\section*{Conventions and claim}

I send one light pulse into each input port $a$, $b$ of a lossless beam splitter and count coincidences between the output ports $c$, $d$. All fields share one polarisation and one transverse mode per port. I take the bandwidth to be small against the carrier frequency, work in the frame rotating with the carrier, and let the angular detuning $\omega$ run over the real line. Then $[a(t),a^\dagger(t')]=\delta(t-t')$, likewise for $b$, and amplitudes obey $\varphi(t)=(2\pi)^{-1/2}\int\varphi(\omega)e^{-i\omega t}\,d\omega$. The intensity reflectance $R$ and transmittance $T=1-R$ do not depend on frequency, and I choose the phases so that
\begin{equation}
c=\sqrt{T}\,a+\sqrt{R}\,b,\qquad d=-\sqrt{R}\,a+\sqrt{T}\,b .
\label{eq:bs}
\end{equation}
The detectors have unit efficiency and no dark counts, and they integrate over the whole pulse.

I want to show that two independent photons with normalised density operators $\rho_1$, $\rho_2$ give the coincidence probability
\begin{equation}
P=R^2+T^2-2RT\,M,\qquad M=\mathrm{Tr}(\rho_1\rho_2).
\label{eq:main}
\end{equation}
I define the visibility as $V=1-P/P_0$, with $P_0$ the value at $M=0$. For single photons this means $V=2RTM/(R^2+T^2)$, which equals $M$ at a balanced splitter, $R=T=1/2$.

Each route also treats Gaussian packets, coherent pulses with independent, uniformly random phases, and consecutive photons from a quantum dot. For an InGaAs dot I substitute a model two-level emitter with radiative lifetime $T_1$ and coherence time $T_2$:
\begin{equation}
\gamma=\frac{1}{T_1},\qquad \frac{1}{T_2}=\frac{\gamma}{2}+\gamma^*,
\label{eq:rates}
\end{equation}
where $\gamma^*\ge0$ is the pure dephasing rate. Each excitation puts the emitter in its upper state instantaneously, and I treat each decay as complete before the next excitation. A switch and a delay line bring two consecutive photons to $a$ and $b$ with a residual delay $\tau$.

\section*{Route 1: amplitudes of the output state}

For a normalised packet $\varphi$ I define $a_\varphi^\dagger=\int\varphi(t)a^\dagger(t)\,dt$, so that $[a_\varphi,a_\psi^\dagger]=\langle\varphi|\psi\rangle$. Inverting Eq.~(\ref{eq:bs}) gives $a^\dagger=\sqrt{T}c^\dagger-\sqrt{R}d^\dagger$ and $b^\dagger=\sqrt{R}c^\dagger+\sqrt{T}d^\dagger$. Two pure photons therefore become
\begin{equation}
a_\varphi^\dagger b_\psi^\dagger|0\rangle=\Big[\sqrt{RT}\,\big(c_\varphi^\dagger c_\psi^\dagger-d_\varphi^\dagger d_\psi^\dagger\big)+T\,c_\varphi^\dagger d_\psi^\dagger-R\,c_\psi^\dagger d_\varphi^\dagger\Big]|0\rangle .
\end{equation}
The last two terms put one photon in each output. The vectors $c_\varphi^\dagger d_\psi^\dagger|0\rangle$ and $c_\psi^\dagger d_\varphi^\dagger|0\rangle$ have unit norm and inner product $|\langle\varphi|\psi\rangle|^2$, so the coincidence part has squared norm
\begin{equation}
P_{\varphi\psi}=R^2+T^2-2RT\,|\langle\varphi|\psi\rangle|^2 .
\label{eq:pure}
\end{equation}
Each of the two bunched terms has squared norm $RT(1+|\langle\varphi|\psi\rangle|^2)$, and the three probabilities add to $(R+T)^2=1$.

For mixed photons I write $\rho_1=\sum_jp_j|\varphi_j\rangle\langle\varphi_j|$ and $\rho_2=\sum_kq_k|\psi_k\rangle\langle\psi_k|$. Independence gives the pair $(j,k)$ the weight $p_jq_k$, and
\begin{equation}
\sum_{j,k}p_jq_k\,|\langle\varphi_j|\psi_k\rangle|^2=\mathrm{Tr}(\rho_1\rho_2).
\end{equation}
Averaging Eq.~(\ref{eq:pure}) with these weights proves Eq.~(\ref{eq:main}). The sum also shows that $0\le M\le1$.

\subsection*{Gaussian packets}

I take $\varphi(\omega)=(2\pi\sigma^2)^{-1/4}e^{-\omega^2/(4\sigma^2)}$, so that $\sigma$ is the rms width of the spectral intensity $|\varphi(\omega)|^2$ in angular frequency. The delayed copy is $\psi(\omega)=\varphi(\omega)e^{i\omega\tau}$. The overlap is the characteristic function of a normal distribution,
\begin{equation}
\langle\varphi|\psi\rangle=\int\frac{e^{-\omega^2/(2\sigma^2)}}{\sqrt{2\pi\sigma^2}}\,e^{i\omega\tau}\,d\omega=e^{-\sigma^2\tau^2/2}.
\end{equation}
At a balanced splitter this gives
\begin{equation}
P(\tau)=\frac12\left(1-e^{-\sigma^2\tau^2}\right),
\label{eq:gauss}
\end{equation}
a dip that reaches zero and has full width $2\sqrt{\ln2}/\sigma$ at half depth.

\subsection*{Weak coherent pulses}

Averaging a coherent state over its phase leaves a Poisson mixture of number states in the same packet. I give both pulses the mean photon number $\mu\ll1$. A coincidence needs at least two photons, and three or more occur with probability $O(\mu^3)$. To order $\mu^2$, the input $(1,1)$ has weight $\mu^2$, while $(2,0)$ and $(0,2)$ have weight $\mu^2/2$ each. The state $(a_\varphi^\dagger)^2|0\rangle/\sqrt2$ contains the output term $-\sqrt{2RT}\,c_\varphi^\dagger d_\varphi^\dagger|0\rangle$, so a pair from one port splits with probability $2RT$ at any delay. Hence
\begin{equation}
\begin{aligned}
P&=\mu^2\left(R^2+T^2-2RTM\right)+2RT\mu^2+O(\mu^3)\\
&=\mu^2(1-2RTM)+O(\mu^3).
\end{aligned}
\label{eq:wcp}
\end{equation}
As $\mu\to0$ the visibility tends to $2RTM\le1/2$, with equality for identical packets at a balanced splitter.

\subsection*{The dot}

I model dephasing as white noise in the transition frequency. For one noise history, the Weisskopf--Wigner packet is $\varphi(t)=\sqrt{\gamma}\,e^{-\gamma t/2-i\chi(t)}$ for $t>0$ and zero before. The phase increment $\chi(t)-\chi(t')$ is Gaussian with zero mean and variance $2\gamma^*|t-t'|$. Averaging $\varphi(t)\varphi^*(t')$ over histories gives
\begin{equation}
\rho(t,t')=\gamma\,e^{-\gamma(t+t')/2-\gamma^*|t-t'|},\qquad t,t'>0 .
\label{eq:kernel}
\end{equation}
White noise is independent in disjoint intervals, so consecutive photons are independent, with $\rho_1=\rho$ and $\rho_2(t,t')=\rho(t-\tau,t'-\tau)$. For $\tau\ge0$ the trace receives contributions from $t,t'>\tau$, and shifting both times by $\tau$ extracts a factor $e^{-\gamma\tau}$. Negative $\tau$ exchanges the two photons. With $u=|t-t'|$ and a factor 2 for the two time orders,
\begin{equation}
M=2\gamma^2e^{-\gamma|\tau|}\int_0^\infty\!dt\,e^{-2\gamma t}\int_0^\infty\!du\,e^{-(\gamma+2\gamma^*)u}
=\frac{\gamma\,e^{-\gamma|\tau|}}{\gamma+2\gamma^*}
=\frac{T_2}{2T_1}\,e^{-|\tau|/T_1}.
\label{eq:dot}
\end{equation}

\section*{Route 2: correlation functions of the fields}

Here I leave the state fixed and transform the observables. I allow any product state of the two inputs in which each factor commutes with its own photon number operator, $N_a$ or $N_b$. For port $a$, and likewise for $b$, I define
\begin{equation}
G_a(t,t')=\langle a^\dagger(t)a(t')\rangle,\qquad
H_a(t,t')=\langle a^\dagger(t)a^\dagger(t')a(t')a(t)\rangle .
\end{equation}
Their integrals are $n_a=\int G_a(t,t)\,dt=\langle N_a\rangle$ and $F_a=\iint H_a\,dt\,dt'=\langle N_a(N_a-1)\rangle$.

Glauber's photodetection formula gives the joint rate of counts in $c$ at $t$ and in $d$ at $t'$ as $\Gamma(t,t')=\langle A^\dagger A\rangle$, where by Eq.~(\ref{eq:bs})
\begin{equation}
A=d(t')c(t)=\sqrt{RT}\,\big[b(t)b(t')-a(t)a(t')\big]+T\,a(t)b(t')-R\,a(t')b(t).
\end{equation}
Any term of $A^\dagger A$ that changes $N_a$ or $N_b$ has zero mean. The remaining terms factorise between the ports:
\begin{equation}
\begin{aligned}
\Gamma(t,t')={}&RT\,(H_a+H_b)+T^2G_a(t,t)G_b(t',t')+R^2G_a(t',t')G_b(t,t)\\
&-2RT\,\mathrm{Re}\big[G_a(t,t')G_b(t',t)\big].
\end{aligned}
\label{eq:rate}
\end{equation}
I set $\rho_1(t,t')=G_a(t',t)/n_a$ and $\rho_2(t,t')=G_b(t',t)/n_b$. These kernels are positive with unit trace, and for one-photon inputs they are the photons' density matrices. Integrating over both times gives the mean product of the counts,
\begin{equation}
K=\langle N_cN_d\rangle=RT\,(F_a+F_b)+n_an_b\left(R^2+T^2-2RTM\right).
\label{eq:K}
\end{equation}
For single photons $n_a=n_b=1$ and $F_a=F_b=0$. The product $N_cN_d$ is then 1 for a coincidence and 0 otherwise, so $K=P$, which proves Eq.~(\ref{eq:main}) again.

\subsection*{Gaussian packets}

In time the packet is $\varphi(t)=(2\sigma^2/\pi)^{1/4}e^{-\sigma^2t^2}$, and $G_a(t,t')=\varphi(t)\varphi(t')$. The double integral for $M$ becomes a square. Using $t^2+(t-\tau)^2=2(t-\tau/2)^2+\tau^2/2$, I find
\begin{equation}
M=\left[\int\varphi(t)\varphi(t-\tau)\,dt\right]^2=e^{-\sigma^2\tau^2},
\end{equation}
which reproduces Eq.~(\ref{eq:gauss}).

\subsection*{Coherent pulses}

Poisson statistics give $F_a=n_a^2$ and $F_b=n_b^2$. The visibility of $K$, defined like that of $P$, is
\begin{equation}
V_K=\frac{2RT\,n_an_b\,M}{RT\,(n_a^2+n_b^2)+(R^2+T^2)\,n_an_b}\le2RTM\le\frac12 ,
\end{equation}
where I used $n_a^2+n_b^2\ge2n_an_b$. For $n_a=n_b=\mu$ I get $K=\mu^2(1-2RTM)$. Since $K$ and $P$ receive equal contributions from events with at most two photons, this reproduces Eq.~(\ref{eq:wcp}).

I can also obtain $P$ at finite $\mu$ for a balanced splitter. At fixed relative phase $\theta$ the outputs are independent coherent states with mean photon numbers $\mu(1\pm\sqrt M\cos\theta)$. A detector receiving mean number $n$ fires with probability $1-e^{-n}$. Averaging the product of the two probabilities over $\theta$ gives
\begin{equation}
P=1-2e^{-\mu}I_0(\mu\sqrt M)+e^{-2\mu},\qquad
V=\frac{I_0(\mu\sqrt M)-1}{\cosh\mu-1},
\label{eq:click}
\end{equation}
with $I_0$ the modified Bessel function. For $k\ge1$, the coefficients of $\mu^{2k}$ in the numerator and denominator of $V$ have the ratio $M^k\prod_{j=1}^k(2j-1)/(2j)\le1/2$. Thus $V\le1/2$ holds at every $\mu$.

\subsection*{The dot}

With upper state $|e\rangle$, lower state $|g\rangle$ and $s=|g\rangle\langle e|$, I let the emitter's density operator $\varrho$ obey
\begin{equation}
\dot\varrho=\gamma\,\mathcal D[s]\varrho+2\gamma^*\,\mathcal D[s^\dagger s]\varrho,\qquad
\mathcal D[x]\varrho=x\varrho x^\dagger-\tfrac12\left(x^\dagger x\varrho+\varrho x^\dagger x\right).
\end{equation}
The upper population decays as $e^{-\gamma t}$, and the operator $|e\rangle\langle g|$ decays at the rate $1/T_2$ of Eq.~(\ref{eq:rates}). With vacuum incident on the emitter, I may replace $a(t)$ by $\sqrt\gamma\,s(t)$ in normally and time-ordered averages. The quantum regression theorem tells me to propagate $\varrho(t)s^\dagger=e^{-\gamma t}|e\rangle\langle g|$ for a time $u\ge0$ and take the trace with $s$:
\begin{equation}
G_a(t,t+u)=\gamma\,e^{-\gamma t}e^{-u/T_2}.
\label{eq:G}
\end{equation}
This gives $n_a=1$. After a count the emitter stays in $|g\rangle$, so $H_a=0$. The function $G_b$ is $G_a$ delayed by $\tau$, and measuring $t$ from the start of the later pulse I obtain
\begin{equation}
M=2\gamma^2e^{-\gamma|\tau|}\int_0^\infty\!dt\,e^{-2\gamma t}\int_0^\infty\!du\,e^{-2u/T_2}=\frac{T_2}{2T_1}\,e^{-|\tau|/T_1},
\end{equation}
in agreement with Eq.~(\ref{eq:dot}). At $\tau=0$ and a balanced splitter, integrating Eq.~(\ref{eq:rate}) at fixed $u=t'-t$, now of either sign, gives the coincidence density
\begin{equation}
p(u)=\frac{1}{4T_1}\left(e^{-|u|/T_1}-e^{-2|u|/T_2}\right).
\end{equation}
It vanishes at $u=0$ for any $T_2$, and its area is $P=\frac12\left[1-T_2/(2T_1)\right]$.

\section*{Numbers for the model}

I assume $T_1=600$~ps and $T_2=900$~ps for the model dot, so that $1/\gamma^*=3.60$~ns. At zero delay the overlap is $M=0.750$, and a balanced splitter gives $P=0.125$. The dip has half its depth at $|\tau|=T_1\ln2=416$~ps. A splitter with $R=0.4$ gives $P=0.160$ and $V=0.692$ for the same photons.

Dephasing and an unbalanced splitter make the dip shallower but leave its width unchanged, as the plot of $P/P_0$ against $|\tau|$ at fixed $T_1=600$~ps shows. A dot without dephasing, $T_2=2T_1$, reaches zero at a balanced splitter, while the model dot with $T_2=900$~ps reaches $0.250$ there and $0.308$ at $R=0.4$. Weak coherent pulses in the exponential packet without dephasing reach only $1/2$ at a balanced splitter, and all four curves have half their depth at $|\tau|=T_1\ln2$.

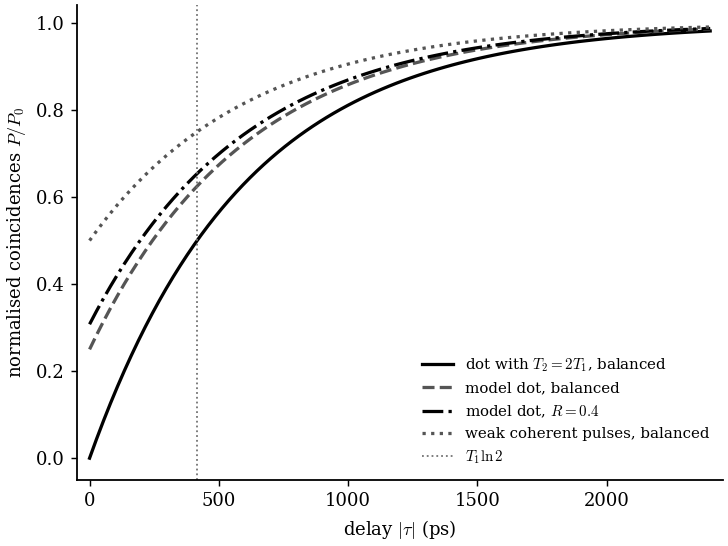

Gaussian packets with an assumed $\sigma=0.25$~rad/ps give a full dip width of 6.66~ps. Identical coherent pulses with $\mu=0.5$ give $V=0.497$ by Eq.~(\ref{eq:click}).

\section*{What each route assumes}

Both routes use the lossless, frequency-independent splitter of Eq.~(\ref{eq:bs}), detection over the whole pulse, and a product state of the inputs. Independence is what turns the mean squared overlap into $\mathrm{Tr}(\rho_1\rho_2)$. If both photons carried the same history $\chi(t)$, Eq.~(\ref{eq:pure}) would give $P=(R-T)^2$ at zero delay, although each photon would still have the density matrix of Eq.~(\ref{eq:kernel}).

Route 1 assumes a definite photon number in each term of the input mixture and applies the Born rule to the output state. The packets enter through their inner product, so Eq.~(\ref{eq:main}) extends to any internal label, polarisation included, on which neither splitter nor detectors act. For coherent pulses I assumed equal means and $\mu\ll1$. For the dot I assumed an exponential packet whose phase performs a classical Gaussian random walk.

Route 2 assumes Glauber's detection formula and inputs without coherence between different photon numbers, but it puts no limit on the photon number. Its result $K$ equals the coincidence probability when at most two photons are present. For equal means $n$, $F_a=F_b=gn^2$ and a balanced splitter, Eq.~(\ref{eq:K}) gives
\begin{equation}
V_K=\frac{M}{1+g},
\end{equation}
which contains single photons at $g=0$ and coherent pulses at $g=1$. For the dot I assumed Markovian decay and dephasing, the regression theorem and no incident light during emission. Equation~(\ref{eq:G}) equals Eq.~(\ref{eq:kernel}) at $t'=t+u$, so the two descriptions of dephasing produce the same one-photon state and the same zero-delay overlap $T_2/(2T_1)$.